\section*{Edge steepness and disorder from inter-edge equilibration in graphene}

\subsection*{The problem and the data}

A graphene sheet in a perpendicular field $B$ at filling factor $\nu=6$ carries current along its edge in six co-propagating modes. In the model used here, two modes (two spins, one valley) belong to the Landau level $N=0$ and form the outer channel. Four modes (two spins, two valleys) belong to $N=1$ and form the inner channel. An ideal selective contact feeds a small excess current into the outer channel. After an edge length $L$, a second one reads the fraction $T$ of that current still in the outer channel.

The table gives $T$ for a gate-defined and an etched edge at two fields, with the bulk held at $\nu=6$. The values are made for the exercise and rounded as data are. Each has an independent standard error $\sigma_T=0.005$.

\begin{center}
\begin{tabular}{lccc}
\hline
Edge & $L$ ($\mu$m) & $T$ at $B_a=8$ T & $T$ at $B_b=9$ T \\
\hline
Gate-defined & 60 & 0.486 & 0.786 \\
Etched & 3 & 0.522 & 0.604 \\
\hline
\end{tabular}
\end{center}

The task is to infer the channel separation and disorder strength of each edge, and so to decide why one equilibrates faster.

\subsection*{From current fraction to equilibration length}

Assume linear response, zero temperature and incoherent inter-channel scattering that conserves spin and valley. The modes of each channel are assumed to share one electrochemical potential, $\mu_0$ (outer) or $\mu_1$ (inner), measured from equilibrium. Each mode then carries an excess current proportional to its potential. Each outer mode exchanges electrons with one inner mode, with probability $\gamma$ per unit length. With $x$ along the flow and $\Delta\mu=\mu_0-\mu_1$, current balance gives
\begin{equation}
2\frac{d\mu_0}{dx}=-2\gamma\,\Delta\mu,\qquad
4\frac{d\mu_1}{dx}=2\gamma\,\Delta\mu .
\end{equation}
Adding the equations shows that $2\mu_0+4\mu_1$ is conserved; for equal mode numbers the conserved quantity would be $\mu_0+\mu_1$. The difference decays as
\begin{equation}
\Delta\mu(x)=\Delta\mu(0)\,e^{-x/l_{\rm eq}},\qquad \frac{1}{l_{\rm eq}}=\frac32\gamma .
\end{equation}
With $\mu_1(0)=0$, the reading is $T=\mu_0(L)/\mu_0(0)$, so
\begin{equation}
T=\frac13+\frac23e^{-u},\qquad u\equiv\frac{L}{l_{\rm eq}}=\ln\frac{2}{3T-1}.
\label{eq:T}
\end{equation}

\subsection*{The channel states}

Model each edge as a linear ramp of potential energy $eEy$, with $y$ pointing outward, electron charge $-e$ and confining field $E$. The channels are taken to be the $N=0$ and $N=1$ states of the unbounded ramp at the Fermi energy, which is set to zero. The two edges differ in $E$ and in disorder, both assumed independent of $B$. All inferred parameters belong to this model.

For wave number $k$ along $x$, the Dirac Hamiltonian of one valley is
\begin{equation}
H=v_F\left[\sigma_x(\hbar k-eBy)+\sigma_y p_y\right]+eEy ,
\end{equation}
with Pauli matrices $\sigma_x,\sigma_y$, momentum $p_y=-i\hbar\,\partial_y$ and an assumed velocity $v_F=1000$ km/s. Require $\beta=E/(v_FB)<1$, and define $\tanh\theta=\beta$ and $S=e^{\theta\sigma_x/2}$. Writing $\psi\propto S\chi$ turns $H\psi=0$ into $SHS\chi=0$, where
\begin{equation}
SHS=v_F\left[\sigma_x\left(\hbar k\cosh\theta-\frac{eBy}{\cosh\theta}\right)+\sigma_yp_y\right]+\hbar v_Fk\sinh\theta .
\end{equation}
This is a ramp-free Landau problem in the field $B/\cosh\theta$, plus a constant. Its magnetic length is $\lambda=l_B(1-\beta^2)^{-1/4}$, with $l_B=\sqrt{\hbar/eB}$, and its states are centred at $y=\lambda^2k\cosh\theta$. The eigenvalue $\hbar v_F(\sqrt{2N}/\lambda+k\sinh\theta)$ vanishes for the state centred at $y=-\sqrt{2N}\,\lambda/\beta$. The channel separation $d$ therefore obeys
\begin{equation}
s\equiv\frac{d}{\lambda}=\frac{\sqrt2}{\beta}=\frac{\sqrt2\,v_FB}{E}.
\label{eq:s}
\end{equation}
With $\xi=y/\lambda$, the normalised transverse states are $\psi_N=S\chi_N/\sqrt{\cosh\theta}$, where
\begin{equation}
\chi_0=\begin{pmatrix}0\\ \phi_0(\xi)\end{pmatrix},\qquad
\chi_1=\frac{1}{\sqrt2}\begin{pmatrix}-\phi_0(\xi+s)\\ \phi_1(\xi+s)\end{pmatrix},
\end{equation}
$\phi_0(\xi)=(\pi\lambda^2)^{-1/4}e^{-\xi^2/2}$ and $\phi_1(\xi)=\sqrt2\,\xi\,\phi_0(\xi)$. The channel velocities, given by the expectation value of $v_F\sigma_x$, are $v_0=v_1=E/B$.

\subsection*{Scattering between the channels}

Represent short-range impurities by a scalar random potential $U$ with zero mean and $\langle U(\mathbf r)U(\mathbf r')\rangle=W\delta(\mathbf r-\mathbf r')$. Assume it is weak enough for Fermi's golden rule to apply. On an edge segment of length $\mathcal L$, the mean squared matrix element is $WJ/\mathcal L$, with $J=\int|\psi_1^\dagger\psi_0|^2dy$. Since $\psi_1^\dagger\psi_0=(\xi+s-1/s)\,\phi_0(\xi+s)\,\phi_0(\xi)$, the integrand contains a Gaussian in $\xi$ with mean $-s/2$ and variance $1/4$. Hence
\begin{equation}
J=\frac{s^2-3+4/s^2}{4\sqrt{2\pi}\,\lambda}\,e^{-s^2/2}.
\end{equation}
The density of final states is $\mathcal L/(2\pi\hbar v_1)$, so the scattering rate is $WJ/(\hbar^2v_1)$. Dividing by $v_0$ gives $\gamma$, and
\begin{equation}
\frac{1}{l_{\rm eq}}=\frac{3W\,(s^2-3+4/s^2)}{8\sqrt{2\pi}\,\hbar^2\lambda}\;\frac{e^{-d^2/2\lambda^2}}{v_0v_1}.
\end{equation}
For a gentle ramp, $\beta\to0$, the width $\lambda$ tends to $l_B$. Introducing the dimensionless disorder strength $K=W/(\hbar v_F)^2$ and using Eq.~\eqref{eq:s} leaves two unknowns, $s$ and $K$:
\begin{equation}
\frac{1}{l_{\rm eq}}=\frac{3K\,G(s)}{16\sqrt{2\pi}\,l_B},\qquad
G(s)=(s^4-3s^2+4)\left(1-\frac{2}{s^2}\right)^{1/4}e^{-s^2/2}.
\label{eq:G}
\end{equation}

\subsection*{Inverting the data}

From here on $s$ denotes the value at $B_a$. By Eq.~\eqref{eq:s}, the value at $B_b$ is $rs$, with $r=B_b/B_a>1$. Equation~\eqref{eq:T} gives the equilibration lengths $l_a$ and $l_b$ at the two fields, and $K$ cancels from their ratio:
\begin{equation}
\frac{l_b}{l_a}=\frac{G(s)}{\sqrt r\,G(rs)}.
\label{eq:ratio}
\end{equation}
To see that the solution is unique, define the sensitivity
\begin{equation}
p(s)=-\frac{d\ln G}{d\ln s}=s^2-\frac{4s^4-6s^2}{s^4-3s^2+4}-\frac{1}{s^2-2}.
\end{equation}
In terms of $t=s^2-2$, which is positive for $\beta<1$,
\begin{equation}
\frac{dp}{dt}=\frac{t^6+2t^5+8t^4+2t^3+(2t^2-t-2)^2}{t^2(t^2+t+2)^2}>0 .
\end{equation}
With $p_a=p(s)$ and $p_b=p(rs)$, the logarithmic slope of the ratio is $p_b-p_a>0$, so Eq.~\eqref{eq:ratio} has at most one root. Solve it numerically for $s$, then obtain $K$ from Eq.~\eqref{eq:G} and $d$ and $E$ from Eq.~\eqref{eq:s}. The results for $s$, $d$ and $K$ are independent of the assumed $v_F$, whereas $E$ is proportional to it.

\subsection*{How the errors carry through}

Work to first order in the errors, with fields and lengths taken as known. Differentiating Eq.~\eqref{eq:T} gives the relative error $\eta$ of an equilibration length and its standard deviation $\epsilon$:
\begin{equation}
\eta\equiv\delta\ln l_{\rm eq}=\frac{3e^u}{2u}\,\delta T,\qquad
\epsilon=\frac{3e^u}{2u}\,\sigma_T .
\end{equation}
The factor $e^u/u$ is smallest at $u=1$, so at fixed $\sigma_T$ a test structure determines $l_{\rm eq}$ best when $L=l_{\rm eq}$.

Equation~\eqref{eq:G} gives $\eta_i=p_i\,\delta\ln s-\delta\ln K$ for $i=a,b$. Solving this pair,
\begin{equation}
\delta\ln s=\frac{\eta_b-\eta_a}{p_b-p_a},\qquad
\delta\ln K=\frac{p_a\eta_b-p_b\eta_a}{p_b-p_a}.
\label{eq:err}
\end{equation}
Independent errors add in quadrature, so the relative standard errors are
\begin{equation}
\epsilon_s=\frac{\sqrt{\epsilon_a^2+\epsilon_b^2}}{p_b-p_a},\qquad
\epsilon_K=\frac{\sqrt{p_a^2\epsilon_b^2+p_b^2\epsilon_a^2}}{p_b-p_a}.
\end{equation}
The relative error of $E$ is $\epsilon_s$. That of $d=s\lambda$ is $|1-1/(s^2-2)|\,\epsilon_s$, because $\lambda$ also depends on $s$. The correlation coefficient of the errors in $s$ and $K$ is
\begin{equation}
\rho=\frac{p_a\epsilon_b^2+p_b\epsilon_a^2}{(p_b-p_a)^2\,\epsilon_s\epsilon_K}.
\end{equation}
A miscalibrated $L$ would give $\eta_a=\eta_b=\delta\ln L$. By Eq.~\eqref{eq:err} it would leave $s$ unchanged and shift $\ln K$ by $-\delta\ln L$.

\subsection*{Results}

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Gate-defined & Etched \\
\hline
$l_a$ ($\mu$m) & $40.7 \pm 0.9$ & $2.38 \pm 0.05$ \\
$l_b$ ($\mu$m) & $155 \pm 4$ & $3.33 \pm 0.07$ \\
$s$ & $3.80 \pm 0.03$ & $2.70 \pm 0.04$ \\
$d$ at $B_a$ (nm) & $35.8 \pm 0.3$ & $26.6 \pm 0.3$ \\
$E$ (mV/nm) & $2.98 \pm 0.03$ & $4.19 \pm 0.06$ \\
$K$ & $0.025 \pm 0.003$ & $0.060 \pm 0.003$ \\
$p_a$, $p_b$ & 9.95, 13.9 & 2.33, 4.46 \\
$\rho$ & 0.99 & 0.95 \\
\hline
\end{tabular}
\end{center}

At the gate-defined edge the data fix $s$ to 0.9\,\% but $K$ to 11\,\%, because the sensitivities $p_a$ and $p_b$ multiply the length errors in $\epsilon_K$. The positive correlation means that a wider separation can be partly offset by stronger disorder.

At $B_a$, Eq.~\eqref{eq:G} splits the ratio of the gate-defined (g) and etched (e) equilibration lengths into a ramp factor and a disorder factor:
\begin{equation}
\frac{l_{a,\rm g}}{l_{a,\rm e}}=\frac{G(s_{\rm e})}{G(s_{\rm g})}\,\frac{K_{\rm e}}{K_{\rm g}} .
\end{equation}
The ratio is 17.1, the ramp factor 7.1 and the disorder factor $2.4 \pm 0.3$. The Gaussian alone would make the ramp factor 36; the slower drift and larger overlap prefactor at the gate-defined edge reduce it. Within the model, the etched edge equilibrates faster both because its ramp is steeper and because its disorder is stronger, and the ramp supplies the larger factor.

The equilibration length rises much faster with field at the gate-defined edge than at the etched one, as the figure shows for Eq.~\eqref{eq:G} with $E$ and $K$ fixed at the values inferred from the four points. The middle curve combines the etched ramp with the gate-defined disorder and lies above the etched curve by the disorder factor, 2.4 at every field. The remaining gap to the gate-defined curve is the ramp factor, which is 7.1 at $B_a=8$ T and grows with $B$.

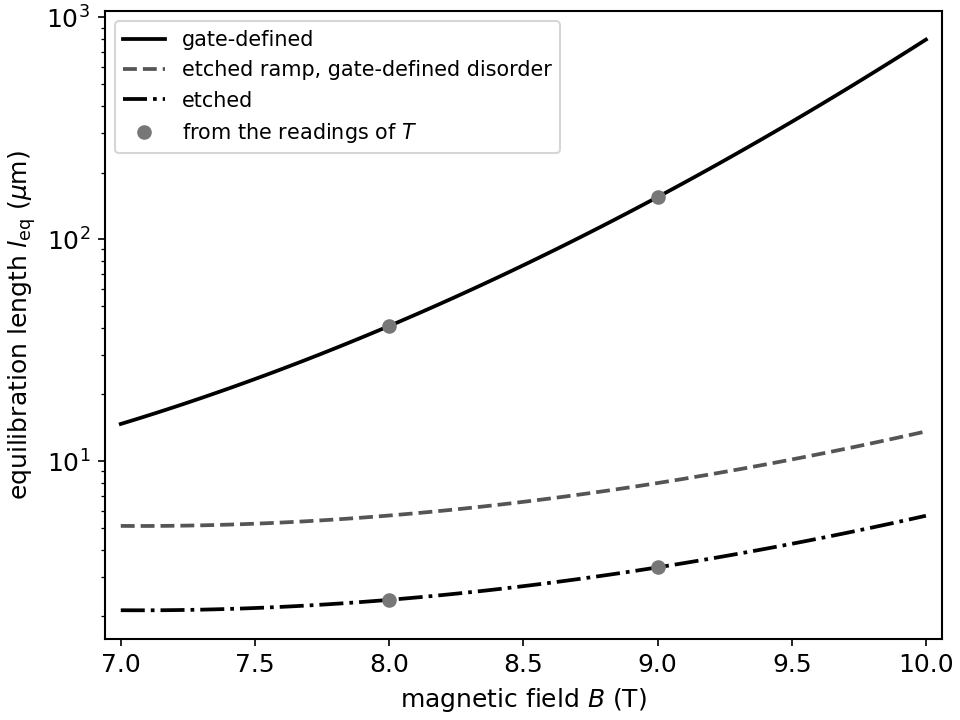

